# Logarithmic charging of near-interface traps in an oxidised 4H-SiC MOSFET

**Question.** The gate oxide of an n-channel MOSFET on NO-annealed 4H-SiC contains electron traps of uniform volume density $N_t$, all empty at $t=0$. A positive gate bias is then applied and electrons tunnel from the channel into the traps. Find the threshold shift that builds up between times $t_1$ and $t_2>t_1$, state the conditions on the result, and evaluate it from 10⁻⁶ s to 1000 s.

## Premises and conventions

- The coordinate $x$ runs from the semiconductor interface, $x=0$, to the gate, $x=d$. The oxide has permittivity $\varepsilon$ and capacitance per area $C_{ox}=\varepsilon/d$.
- The elementary charge $q$ is positive, and a trapped electron carries $-q$. A trap holds at most one electron.
- $N_t$ counts the traps that remain after the anneal and can capture channel electrons under the applied bias. Emission and exchange with the gate are left out of the model.
- The tunnelling barrier has constant height $\phi_b$ above the electron energy, and the electron has effective mass $m_{ox}$ in the oxide. The electron supply at the interface is constant in time.
- The threshold is read at a fixed surface potential, with the trap occupation frozen during the reading. All charges other than the trapped electrons are unchanged.

The shift is $\Delta V_T=V_T(t_2)-V_T(t_1)$.

## (a) Occupation of the traps (4 marks)

In the barrier the wave function obeys

$$-\frac{\hbar^2}{2m_{ox}}\psi''+\phi_b\psi=0 .$$

The solution that decays into the oxide is $\psi\propto e^{-\kappa x}$ with

$$\kappa=\frac{\sqrt{2m_{ox}\phi_b}}{\hbar}.$$

The capture rate of a trap is taken proportional to $|\psi|^2$ at its position. With $T_0$ the capture time at $x=0$, the capture time at depth $x$ is

$$\tau(x)=T_0e^{2\kappa x}. \tag{1}$$

The density $n(x,t)$ of filled traps grows at the rate at which empty traps capture:

$$\frac{\partial n}{\partial t}=\frac{N_t-n}{\tau(x)},\qquad n(x,0)=0 .$$

Its solution is

$$n(x,t)=N_t\left[1-e^{-t/\tau(x)}\right]. \tag{2}$$

The filled depth $x_f(t)$ is defined by $\tau(x_f)=t$. With the length $\lambda=1/(2\kappa)$, equation (1) gives

$$x_f(t)=\lambda\ln\frac{t}{T_0}.$$

## (b) Threshold shift from the trapped charge (4 marks)

Fixed surface potential and fixed semiconductor charge fix the field at $x=0^+$. The change $\Delta n=n(x,t_2)-n(x,t_1)$ therefore changes the oxide field, by Gauss's law, by

$$\Delta E(x)=-\frac{q}{\varepsilon}\int_0^x\Delta n(x')\,dx' .$$

The potential of the gate relative to the interface changes by $-\int_0^d\Delta E\,dx$. This is the threshold shift, because the surface potential and the work-function difference are unchanged. Exchanging the order of integration gives

$$\Delta V_T=\frac{q}{\varepsilon}\int_0^d(d-x)\,\Delta n(x)\,dx
=\frac{q}{C_{ox}}\int_0^d\left(1-\frac{x}{d}\right)\Delta n(x)\,dx. \tag{3}$$

Captured electrons make $\Delta n$ positive, so the threshold moves to more positive gate voltage.

Now set $s=x/\lambda$, $L=d/\lambda$, $u_1=t_1/T_0$ and $u_2=t_2/T_0$. Equations (2) and (3) become

$$\Delta V_T=\frac{qN_t\lambda}{C_{ox}}J,\qquad
J=\int_0^L\left(1-\frac{s}{L}\right)G(s)\,ds, \tag{4}$$

$$G(s)=e^{-u_1e^{-s}}-e^{-u_2e^{-s}} .$$

## (c) Evaluation of the integral (6 marks)

Extend the range to infinity and subtract the added part:

$$J=I_0-\frac{I_1}{L}+r,$$

$$I_0=\int_0^\infty G\,ds,\qquad I_1=\int_0^\infty sG\,ds,\qquad r=\int_L^\infty\left(\frac{s}{L}-1\right)G\,ds .$$

Put $y=e^{-s}$, so that $ds=-dy/y$, and write

$$G=e^{-u_1y}-e^{-u_2y}=\int_{u_1}^{u_2}y\,e^{-vy}\,dv. \tag{5}$$

The integrands below are non-negative, so the order of integration may be exchanged.

**Zeroth moment.** With $\Lambda=\ln(u_2/u_1)=\ln(t_2/t_1)$,

$$I_0=\int_{u_1}^{u_2}dv\int_0^1e^{-vy}dy=\int_{u_1}^{u_2}\frac{1-e^{-v}}{v}\,dv=\Lambda-a,\qquad a=\int_{u_1}^{u_2}\frac{e^{-v}}{v}\,dv .$$

Since $e^{-v}\le e^{-u_1}$ in this range, $0\le a\le\Lambda e^{-u_1}$.

**First moment.** Here $s=-\ln y$, and

$$I_1=\int_{u_1}^{u_2}dv\int_0^1(-\ln y)\,e^{-vy}\,dy .$$

The inner integral is the one from $0$ to $\infty$ minus the one from $1$ to $\infty$. For the first, put $z=vy$ and use $\int_0^\infty e^{-z}\ln z\,dz=-\gamma$, where $\gamma$ is Euler's constant:

$$\int_0^\infty(-\ln y)\,e^{-vy}\,dy=\frac{\ln v+\gamma}{v}.$$

For the second, integrate by parts:

$$\int_1^\infty\ln y\;e^{-vy}\,dy=\frac{E_1(v)}{v},\qquad E_1(v)=\int_1^\infty\frac{e^{-vy}}{y}\,dy\le\frac{e^{-v}}{v}.$$

Integration over $v$ then gives

$$I_1=\frac{\ln^2u_2-\ln^2u_1}{2}+\gamma\Lambda+b
=\Lambda\left[\gamma+\tfrac{1}{2}\ln(u_1u_2)\right]+b,$$

$$b=\int_{u_1}^{u_2}\frac{E_1(v)}{v}\,dv .$$

Because $E_1$ decreases with $v$, $0\le b\le\Lambda E_1(u_1)\le\Lambda e^{-u_1}/u_1$.

**Remainder beyond the gate.** Equation (5) gives $G\le(u_2-u_1)e^{-s}$. Hence

$$0\le r\le(u_2-u_1)\int_L^\infty\frac{s-L}{L}e^{-s}\,ds=(u_2-u_1)\frac{e^{-L}}{L}.$$

The inequality $\ln w\ge1-1/w$ with $w=u_2/u_1$ gives $u_2-u_1\le u_2\Lambda$, so $r\le\Lambda u_2e^{-L}/L$.

**Collected result.** Define the mean depth of the newly captured charge, up to the bounded terms, as

$$\bar x=\lambda\left[\gamma+\frac{1}{2}\ln\frac{t_1t_2}{T_0^2}\right].$$

Then

$$J=\Lambda\left(1-\frac{\bar x}{d}\right)-a-\frac{b}{L}+r. \tag{6}$$

## (d) Logarithmic law and its conditions (3 marks)

Two conditions reduce (6) to its leading term.

1. **$t_1\gg T_0$.** Then $e^{-u_1}\ll1$, and $a$ and $b$ are small compared with $\Lambda$.
2. **$x_f(t_2)\ll d$.** Since $u_1<u_2$, $\bar x\le x_f(t_2)+\gamma\lambda$. Condition 1 makes $\ln u_2>1$, so $\lambda<x_f(t_2)$ and $\bar x<(1+\gamma)x_f(t_2)\ll d$. Moreover $u_2e^{-L}=e^{-[d-x_f(t_2)]/\lambda}$ is small, so $r$ is small compared with $\Lambda$.

Therefore

$$\boxed{\Delta V_T\simeq\frac{qN_t}{2\kappa\,C_{ox}}\ln\frac{t_2}{t_1},\qquad t_1\gg T_0,\quad x_f(t_2)\ll d} \tag{7}$$

The logarithm is the advance of the filled depth, $x_f(t_2)-x_f(t_1)=\lambda\ln(t_2/t_1)$. Each decade of time adds the same shift. If an anneal changes $N_t$ but leaves $\kappa$, $T_0$ and $C_{ox}$ unchanged, the shift changes in proportion to $N_t$.

Keeping the mean depth gives the refined form

$$\Delta V_T\simeq\frac{qN_t}{2\kappa\,C_{ox}}\ln\frac{t_2}{t_1}\left(1-\frac{\bar x}{d}\right). \tag{8}$$

## (e) Numerical illustration (3 marks)

The device is a model of an NO-annealed 4H-SiC MOSFET with an oxide 50 nm thick. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Trap density after the anneal, $N_t$ | 3 × 10¹⁷ cm⁻³ |
| Capture time at the interface, $T_0$ | 10⁻¹⁰ s |
| Barrier height, $\phi_b$ | 2.7 eV |
| Effective mass, $m_{ox}/m_e$ | 0.4 |
| Relative permittivity of the oxide, $\varepsilon/\varepsilon_0$ | 3.9 |

**Tunnelling length.** The barrier gives $\kappa=$ 5.32 nm⁻¹ and $\lambda=1/(2\kappa)=$ 0.0939 nm.

**Conditions.** The ratio $t_1/T_0$ is 10000. The filled depth grows from 0.865 nm at $t_1$ to 2.81 nm at $t_2$, so $x_f(t_2)/d=$ 0.056, which is below one tenth. The bounds on $a$, $b/L$ and $r$, each divided by $\Lambda$, add up to less than 10⁻⁶.

**Shift.** The logarithm is $\ln(t_2/t_1)=$ 20.7, and the prefactor is $qN_t\lambda/C_{ox}=$ 0.00654 V. Equation (7) gives

$\Delta V_T=$ **0.135 V**, or 0.0150 V per decade of time.

The electrons captured in this interval have the area density $N_t\lambda\ln(t_2/t_1)=$ 5.84 × 10¹⁰ cm⁻².

The edge of the filled region keeps its shape and advances by the same distance, 0.649 nm, in every three decades of time. The curves show the filled fraction $n/N_t$ from equation (2) against depth at four times from 10⁻⁶ s to 1000 s, with $T_0=$ 10⁻¹⁰ s and $\lambda=$ 0.0939 nm held fixed. The area between the first and the last curve, multiplied by $N_t$, is the area density of the electrons captured in the interval.

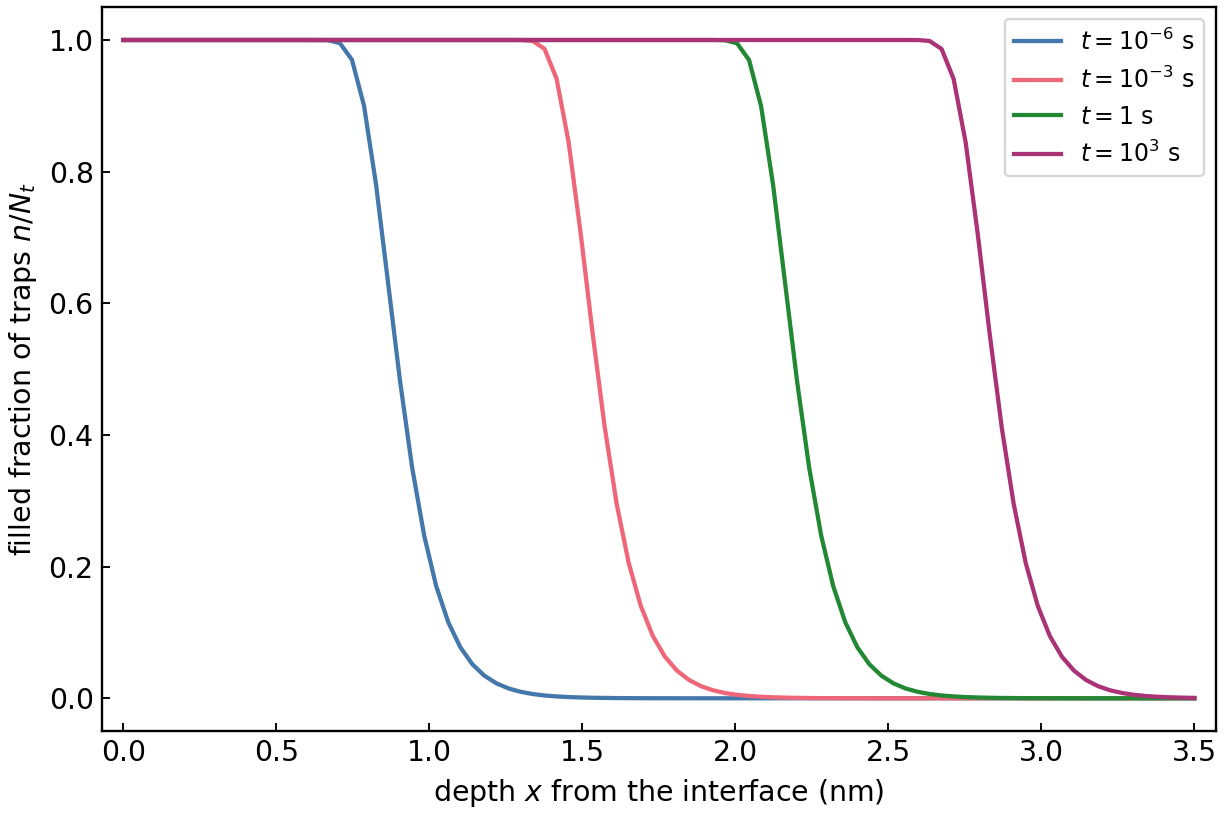

**Correction for depth.** The mean depth is $\bar x=$ 1.89 nm, which lowers the shift by 3.8 percent. Equation (8) gives 0.130 V, and numerical integration of (4) gives 0.130 V. These voltages are results of the model with the assumed parameters.